## Premises and conventions

I want the single-particle Green's function, with its absolute normalisation, from the visit counts of a Markov chain and without computing the partition function. I take bosons on a periodic Bravais lattice of $N$ sites, with

$$H=H_0-V,\qquad H_0=\sum_i E_{n_i},\qquad E_n=\frac U2\,n(n-1)-\mu n,\qquad V=t\sum_{\langle ij\rangle}\left(b_i^\dagger b_j+b_j^\dagger b_i\right). \tag{1}$$

Here $n_i=b_i^\dagger b_i$, $\mu$ is the chemical potential, and $\langle ij\rangle$ runs over nearest-neighbour pairs. My premises are these.

1. The parameters $U>0$, $\mu$ and $t\ge0$ are uniform, so $H$ commutes with lattice translations. It also conserves the total particle number.
2. A site holds at most $n_{\max}$ bosons: $b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ for $n<n_{\max}$, and $b^\dagger|n_{\max}\rangle=0$. The Hilbert space is then finite, and the traces and series below converge.
3. The system is in grand-canonical equilibrium at finite $\beta=1/k_BT$, with $Z=\mathrm{Tr}\,e^{-\beta H}$.
4. The Markov chain leaves the distribution constructed below invariant and is Harris recurrent: from any start it reaches each set of positive weight with probability one.

I set $\hbar=1$, so imaginary time is an inverse energy, and I write $O(\tau)=e^{\tau H}Oe^{-\tau H}$ for any operator $O$. The symbol $\mathcal T$ puts later times on the left, with no sign change. I call the annihilation operator the head of the worm and the creation operator its tail. The Green's function is $G=\langle\mathcal T\,b\,b^\dagger\rangle$, with no minus sign in front.

## Reducing two space-time points to one separation

For a head at $(i,\tau)$ and a tail at $(j,\tau')$, with both times in $[0,\beta)$, I define

$$W_{ij}(\tau,\tau')=\mathrm{Tr}\left\{e^{-\beta H}\,\mathcal T\left[b_i(\tau)\,b_j^\dagger(\tau')\right]\right\}. \tag{2}$$

For a lattice displacement $\mathbf r$ and $0<s<\beta$, the Green's function is

$$G(\mathbf r,s)=\frac1Z\,\mathrm{Tr}\left[e^{-(\beta-s)H}\,b_{j+\mathbf r}\,e^{-sH}\,b_j^\dagger\right]. \tag{3}$$

By premise 1 it does not depend on $j$.

If $\tau>\tau'$, I write out the exponentials in (2) and move the last one to the front by cyclicity of the trace. This gives the trace in (3) with $s=\tau-\tau'$. If $\tau<\tau'$, the ordering exchanges the operators. With $u=\tau'-\tau$, cyclicity gives

$$W_{ij}=\mathrm{Tr}\left[e^{-(\beta-u)H}b_j^\dagger\,e^{-uH}b_i\right]=\mathrm{Tr}\left[e^{-uH}b_i\,e^{-(\beta-u)H}b_j^\dagger\right].$$

This is again the trace in (3), now with $s=\beta-u=\tau-\tau'+\beta$. The two cases combine into

$$W_{ij}(\tau,\tau')=Z\,G(\mathbf r_i-\mathbf r_j,\,s),\qquad s=(\tau-\tau')\bmod\beta. \tag{4}$$

Thus $s$ is the distance from tail to head, measured forward around a time circle of circumference $\beta$. The line $\tau=\tau'$ has measure zero and contributes to none of the integrals.

Now let $f(\mathbf r,s)$ be any bounded, measurable function of the separation. At fixed tail, the head position runs once through the $N$ displacements. The map $\tau\mapsto s$ is a shift around the circle, with unit Jacobian. After this change of variables the summand no longer contains the tail coordinates, whose sum and integral give $N\beta$:

$$\sum_{ij}\int_0^\beta\! d\tau\int_0^\beta\! d\tau'\,f\,W_{ij}=N\beta\,Z\sum_{\mathbf r}\int_0^\beta\! ds\,f(\mathbf r,s)\,G(\mathbf r,s). \tag{5}$$

## The extended ensemble

I choose a constant $\eta>0$ and define

$$Z_W=Z+Z_G,\qquad Z_G=\eta\sum_{ij}\int_0^\beta\! d\tau\int_0^\beta\! d\tau'\,W_{ij}(\tau,\tau'). \tag{6}$$

The two time integrals require $\eta$ to have the dimension of energy squared. Setting $f=1$ in (5),

$$\frac{Z_G}{Z}=\eta N\beta\chi\equiv\rho,\qquad \chi=\sum_{\mathbf r}\int_0^\beta G(\mathbf r,s)\,ds. \tag{7}$$

There is a second way to reach $Z_G$, which I use later as a check. I add a source $-h(B+B^\dagger)$ to $H$, with $B=\sum_i b_i$ and real $h$, and expand the partition function in $h$. Number conservation removes the odd orders and, at second order, the terms $BB$ and $B^\dagger B^\dagger$. The two cross terms are equal under time ordering and cancel the factor $1/2!$. What remains is the double integral of (6), so

$$Z(h)=Z\left[1+h^2N\beta\chi+O(h^4)\right]. \tag{8}$$

## World-line weights

To sample $Z_W$ I need it as a sum of non-negative weights. For an interval of length $a$, the Dyson series in the hopping is

$$e^{-aH}=\sum_{p=0}^\infty\ \int\limits_{0<\tau_1<\dots<\tau_p<a}\! d\tau_1\cdots d\tau_p\;e^{-(a-\tau_p)H_0}\,V\cdots V\,e^{-\tau_1H_0}. \tag{9}$$

I apply it to the single exponential in $Z$ and to each of the three time intervals into which head and tail cut $[0,\beta)$ in (2). Then I insert occupation-number states between all operators.

Each term becomes a configuration $c$: a set of piecewise constant, $\beta$-periodic occupations $n_l(\tau)$, with $p$ hops at which one boson moves to a neighbouring site. I call the configurations of $Z$ closed. Those of $W_{ij}$ are open: going forward in time, the occupation also rises by one at the tail and falls by one at the head. In both sectors the weight is

$$w(c)=t^{\,p}\,A(c)\,\exp\left[-\int_0^\beta\sum_l E_{n_l(\tau)}\,d\tau\right], \tag{10}$$

where $A(c)$ contains a factor $\sqrt{n+1}$ for each creation or annihilation operator that connects $n$ and $n+1$, head and tail included. Since $t\ge0$, no weight is negative.

Summing $w$ over closed configurations, with the hop times integrated, gives $Z$. Summing it over open configurations with fixed head and tail gives $W_{ij}(\tau,\tau')$. Therefore

$$\pi(c)=\frac{w(c)}{Z_W}\ \ \text{(closed)},\qquad \pi(c)=\frac{\eta\,w(c)}{Z_W}\ \ \text{(open)} \tag{11}$$

is a normalised probability distribution. In the open sector it is a density in the head and tail times as well as in the hop times.

A move $c\to c'$ proposed with density $q(c\to c')$ satisfies detailed balance with respect to $\pi$ if I accept it with the Metropolis–Hastings probability

$$\min(1,R),\qquad R=\frac{\pi(c')\,q(c'\to c)}{\pi(c)\,q(c\to c')}. \tag{12}$$

The unknown $Z_W$ cancels from $R$. The constant $\eta$ cancels for moves within a sector. It enters as $\eta$ when a worm is opened and as $1/\eta$ when one is closed.

## From counts to the Green's function

I record the state after each of $M$ attempted moves. A rejection is a step of the chain, so it counts the current configuration again. Under premise 4, the ergodic theorem for Markov chains says that the fraction of steps spent in a set tends to its probability under $\pi$, with probability one as $M\to\infty$.

Let $N_Z$ and $N_G$ be the numbers of closed and open records. By (7) and (11), $N_Z/M\to Z/Z_W=1/(1+\rho)$ and $N_G/M\to\rho/(1+\rho)$. Their ratio is the first result:

$$\boxed{\ \frac{N_G}{N_Z}\ \longrightarrow\ \eta N\beta\sum_{\mathbf r}\int_0^\beta G(\mathbf r,s)\,ds\ } \tag{13}$$

To resolve the separation, I divide $(0,\beta)$ into $L$ bins of width $\Delta\tau=\beta/L$, with midpoints $s_k=(k+\tfrac12)\Delta\tau$ for $k=0,\dots,L-1$. Let $N_k(\mathbf r)$ count the open records with displacement $\mathbf r$ and with $s$ in bin $k$. Taking for $f$ in (5) the indicator function of this set gives

$$\frac{N_k(\mathbf r)}{M}\to\frac{Z}{Z_W}\,\eta N\beta\,\Delta\tau\,\bar G_k(\mathbf r),\qquad \bar G_k(\mathbf r)=\frac1{\Delta\tau}\int_{k\Delta\tau}^{(k+1)\Delta\tau}G(\mathbf r,s)\,ds.$$

The prefactor $Z/Z_W$ is the limit of $N_Z/M$. Dividing by that count removes it and gives the second result:

$$\boxed{\ \frac{N_k(\mathbf r)}{\eta N\beta\,N_Z\,\Delta\tau}\ \longrightarrow\ \bar G_k(\mathbf r)\ } \tag{14}$$

The right side is defined through (3), which contains no $\eta$, so the limit is independent of $\eta$. The choice of $\eta$ sets how the steps are shared between the sectors, and $\eta=1/(N\beta\chi)$ shares them equally. Had I divided by $M$ in place of $N_Z$, the limit would have been $\bar G_k/(1+\rho)$, which does depend on $\eta$.

For a chain started in the distribution $\pi$, each expected count is $M$ times the corresponding probability. Equations (13) and (14) then hold at finite $M$ as equalities for the ratios of expected counts.

The histogram yields a bin average. On $(0,\beta)$, $G$ is a finite sum of exponentials in $s$, so the error formula of the midpoint rule applies:

$$\bar G_k(\mathbf r)=G(\mathbf r,s_k)+\frac{\Delta\tau^2}{24}\,\partial_s^2G(\mathbf r,\xi)$$

for some $\xi$ in the bin. The point value is recovered as $\Delta\tau\to0$.

## The atomic limit

I now set $t=0$. I assume that $E_n$ has its minimum at a filling $n_0$ with $1\le n_0<n_{\max}$, and that the particle and hole gaps

$$\Delta_p=E_{n_0+1}-E_{n_0}=Un_0-\mu,\qquad \Delta_h=E_{n_0-1}-E_{n_0}=\mu-U(n_0-1)$$

are known and positive. They fix $U=\Delta_p+\Delta_h$ and $\mu=Un_0-\Delta_p$. Substituting into (1), the excitation energies and level spacings are

$$\epsilon_m=E_m-E_{n_0}=(m-n_0)\Delta_p+\frac U2(m-n_0)(m-n_0-1),$$

$$\omega_m=E_{m+1}-E_m=\Delta_p+U(m-n_0).$$

No spacing vanishes, since $\omega_m\ge\Delta_p$ for $m\ge n_0$ and $\omega_m\le-\Delta_h$ for $m<n_0$.

The sites decouple, and each has occupation $m$ with probability $P_m=e^{-\beta\epsilon_m}/z$, where $z=\sum_{m=0}^{n_{\max}}e^{-\beta\epsilon_m}$. Each $n_i$ is conserved, so the trace (3) vanishes unless head and tail share a site. On that site $b^\dagger$ takes $m$ to $m+1$ for a time $s$ and $b$ takes it back, with a combined matrix element $m+1$. Hence $G(\mathbf r,s)=\delta_{\mathbf r,0}\,g(s)$, with

$$g(s)=\sum_{m=0}^{n_{\max}-1}(m+1)\,P_m\,e^{-\omega_ms}. \tag{15}$$

Integrating term by term over $(0,\beta)$, and using $P_me^{-\beta\omega_m}=P_{m+1}$, I find

$$\chi=\sum_{m=0}^{n_{\max}-1}(m+1)\,\frac{P_m-P_{m+1}}{\omega_m}. \tag{16}$$

Integrating over a single bin instead gives

$$\bar G_k(0)=\sum_{m=0}^{n_{\max}-1}(m+1)\,P_m\,e^{-\omega_ms_k}\,\frac{\sinh(\omega_m\Delta\tau/2)}{\omega_m\Delta\tau/2}. \tag{17}$$

Because $\sinh x/x>1$ for real $x\ne0$, each bin average exceeds its midpoint value.

To display the gaps, I separate the terms $m=n_0$ and $m=n_0-1$ in (15):

$$g(s)=\frac{(n_0+1)\,e^{-\Delta_ps}+n_0\,e^{-\Delta_h(\beta-s)}}{z}+g_{\rm rest}(s). \tag{18}$$

Each remaining term equals $(m+1)\,e^{-(\beta-s)\epsilon_m-s\epsilon_{m+1}}/z$, with both energies at least $\Delta_{\min}=\min(\Delta_p,\Delta_h)$. It follows that

$$0\le g_{\rm rest}\le\tfrac12n_{\max}(n_{\max}+1)\,e^{-\beta\Delta_{\min}},\qquad 1\le z\le1+n_{\max}\,e^{-\beta\Delta_{\min}}.$$

The integral of $g_{\rm rest}$ is bounded by a constant times $\beta e^{-\beta\Delta_{\min}}$, so as $\beta\to\infty$

$$\chi\to\chi_0=\frac{n_0+1}{\Delta_p}+\frac{n_0}{\Delta_h}. \tag{19}$$

I can check this against (8), according to which the source changes the grand potential per site by $-h^2\chi$ at second order. Second-order perturbation theory for the state $|n_0\rangle$ gives the shift $-h^2[(n_0+1)/\Delta_p+n_0/\Delta_h]$, in agreement with (19).

## A chain that satisfies premise 4 at $t=0$

Without hops, a closed configuration is a list of occupations, with weight $\prod_le^{-\beta E_{n_l}}$. An open one has a worm site $i$, a tail time $\tau'$ and a separation $s$. The occupation of site $i$ is $m+1$ on the arc from tail to head and $m$ on the rest of the circle. Its weight, per $d\tau'\,ds$, is

$$\eta\,w=\eta\,(m+1)\,e^{-(\beta-s)E_m-sE_{m+1}}\prod_{l\ne i}e^{-\beta E_{n_l}}. \tag{20}$$

I use two moves.

- **Open.** From a closed state I draw $i$, $\tau'$ and $s$ uniformly. With probability $1/2$ each, I propose a particle worm, $m=n_i$, or a hole worm, $m=n_i-1$. The proposal density is $1/(2N\beta^2)$. I reject proposals outside $0\le m<n_{\max}$.
- **Close.** From an open state I propose $n_i=m$ or $n_i=m+1$, with probability $1/2$ each. These reverse the particle and the hole opening, respectively.

Inserting the weights and proposal densities in (12), the ratios for opening are

$$R_p=\eta N\beta^2(m+1)\,e^{-s\omega_m},\qquad R_h=\eta N\beta^2(m+1)\,e^{(\beta-s)\omega_m}. \tag{21}$$

The matching closings are accepted with probability $\min(1,1/R_p)$ and $\min(1,1/R_h)$, so detailed balance holds.

Both ratios are bounded above and away from zero, because $s$ is bounded and $m$ takes finitely many values. An open state therefore closes with probability one. A particle opening followed by a hole closing raises $n_i$ by one, and the reverse sequence lowers it, which connects all the finitely many closed states. Each open set of positive weight can be entered from one of them with positive probability. The chain is thus Harris recurrent.

## Numerical illustration

I take a model lattice with assumed gaps $\Delta_p=$ 3 meV and $\Delta_h=$ 2 meV, an assumed filling $n_0=$ 1 and an assumed cutoff $n_{\max}=$ 4. These give $U=$ 5 meV and $\mu=$ 2 meV. The lattice has $N=$ 64 sites at $T=$ 3 K, so $\beta=$ 3.868 meV$^{-1}$. With $L=$ 8 bins, $\Delta\tau=$ 0.4835 meV$^{-1}$.

Equation (16) gives $\chi=$ 1.1659 meV$^{-1}$, against the zero-temperature value $\chi_0=$ 1.1667 meV$^{-1}$ from (19). The sectors are visited equally at $\eta=$ 0.00346 meV$^2$.

I compare $\eta_1=$ 0.001 meV$^2$ with $\eta_2=$ 0.01 meV$^2$, for a stationary chain of $M=$ 10⁶ steps. By (13), the ratio of open to closed counts is 0.2886 for $\eta_1$ and 2.886 for $\eta_2$. The expected closed counts $N_Z$ are 7.760 × 10⁵ and 2.573 × 10⁵.

I obtain the expected histogram by summing (20) over sites and occupations, integrating over $\tau'$ and over each bin, and multiplying by $M/Z_W$. The fourth column is the normalised histogram (14), which is the same for both values of $\eta$.

| Bin $k$ | Expected $N_k(0)$ at $\eta_1$ | Expected $N_k(0)$ at $\eta_2$ | Normalised histogram | Midpoint value $g(s_k)$ |
|---|---|---|---|---|
| 0 | 9.807 × 10⁴ | 3.252 × 10⁵ | 1.056 | 0.9687 |
| 1 | 2.316 × 10⁴ | 7.678 × 10⁴ | 0.2493 | 0.2288 |
| 2 | 5859 | 1.943 × 10⁴ | 0.06308 | 0.05810 |
| 3 | 2506 | 8310 | 0.02698 | 0.02535 |
| 4 | 3567 | 1.183 × 10⁴ | 0.03840 | 0.03680 |
| 5 | 8672 | 2.875 × 10⁴ | 0.09335 | 0.08978 |
| 6 | 2.264 × 10⁴ | 7.507 × 10⁴ | 0.2437 | 0.2345 |
| 7 | 5.951 × 10⁴ | 1.973 × 10⁵ | 0.6407 | 0.6164 |

The fourth column equals the bin average (17). In the first bin it exceeds the midpoint value by a factor of 1.090, close to the factor 1.090 that $\sinh x/x$ takes at $x=\Delta_p\Delta\tau/2$. In the last bin the factor is 1.039, close to the value 1.039 at $x=\Delta_h\Delta\tau/2$. These are the particle and hole branches of (18).

On a logarithmic axis $g(s)$ forms a rounded V: it falls along the particle branch with slope $-\Delta_p$ and rises along the hole branch with slope $\Delta_h$, the two crossing at $s/\beta=$ 0.44. The figure shows (15) and these two terms of (18) for $\Delta_p=$ 3 meV, $\Delta_h=$ 2 meV, $n_0=$ 1 and $T=$ 3 K. The points are the normalised histogram (14) for either value of $\eta$, placed at the bin midpoints; being bin averages, they lie just above $g(s_k)$.

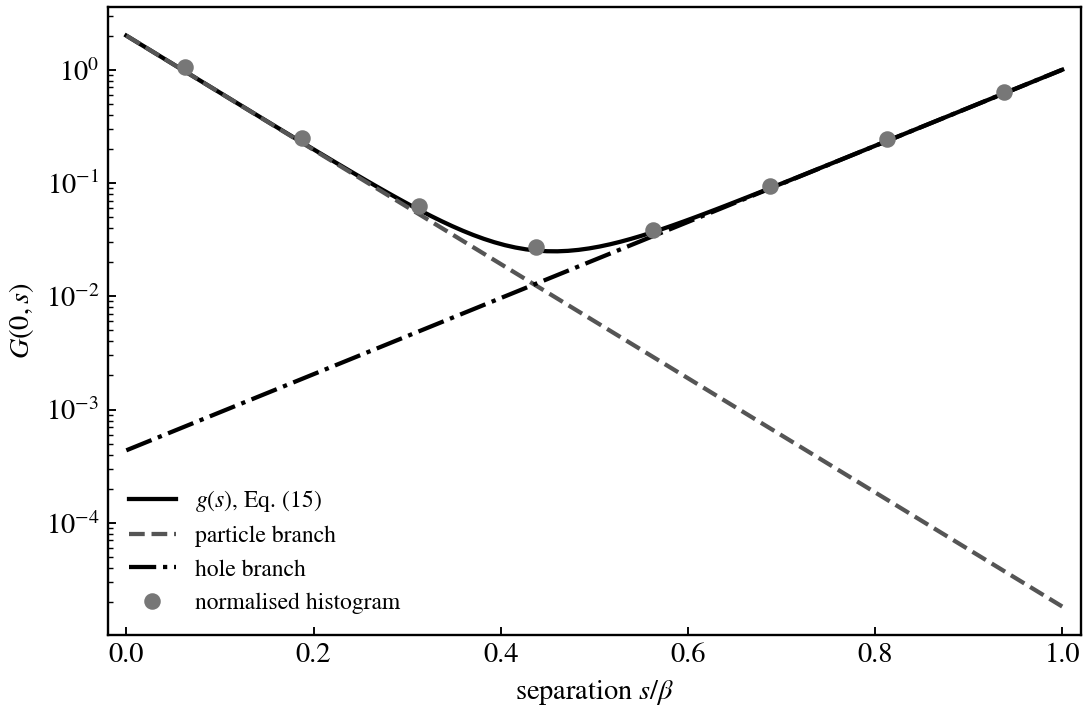

Going from $\eta_1$ to $\eta_2$ multiplies each histogram entry by 3.316 and divides $N_Z$ by 3.016. The product of these two factors is $\eta_2/\eta_1=$ 10, which the explicit $\eta$ in the denominator of (14) cancels.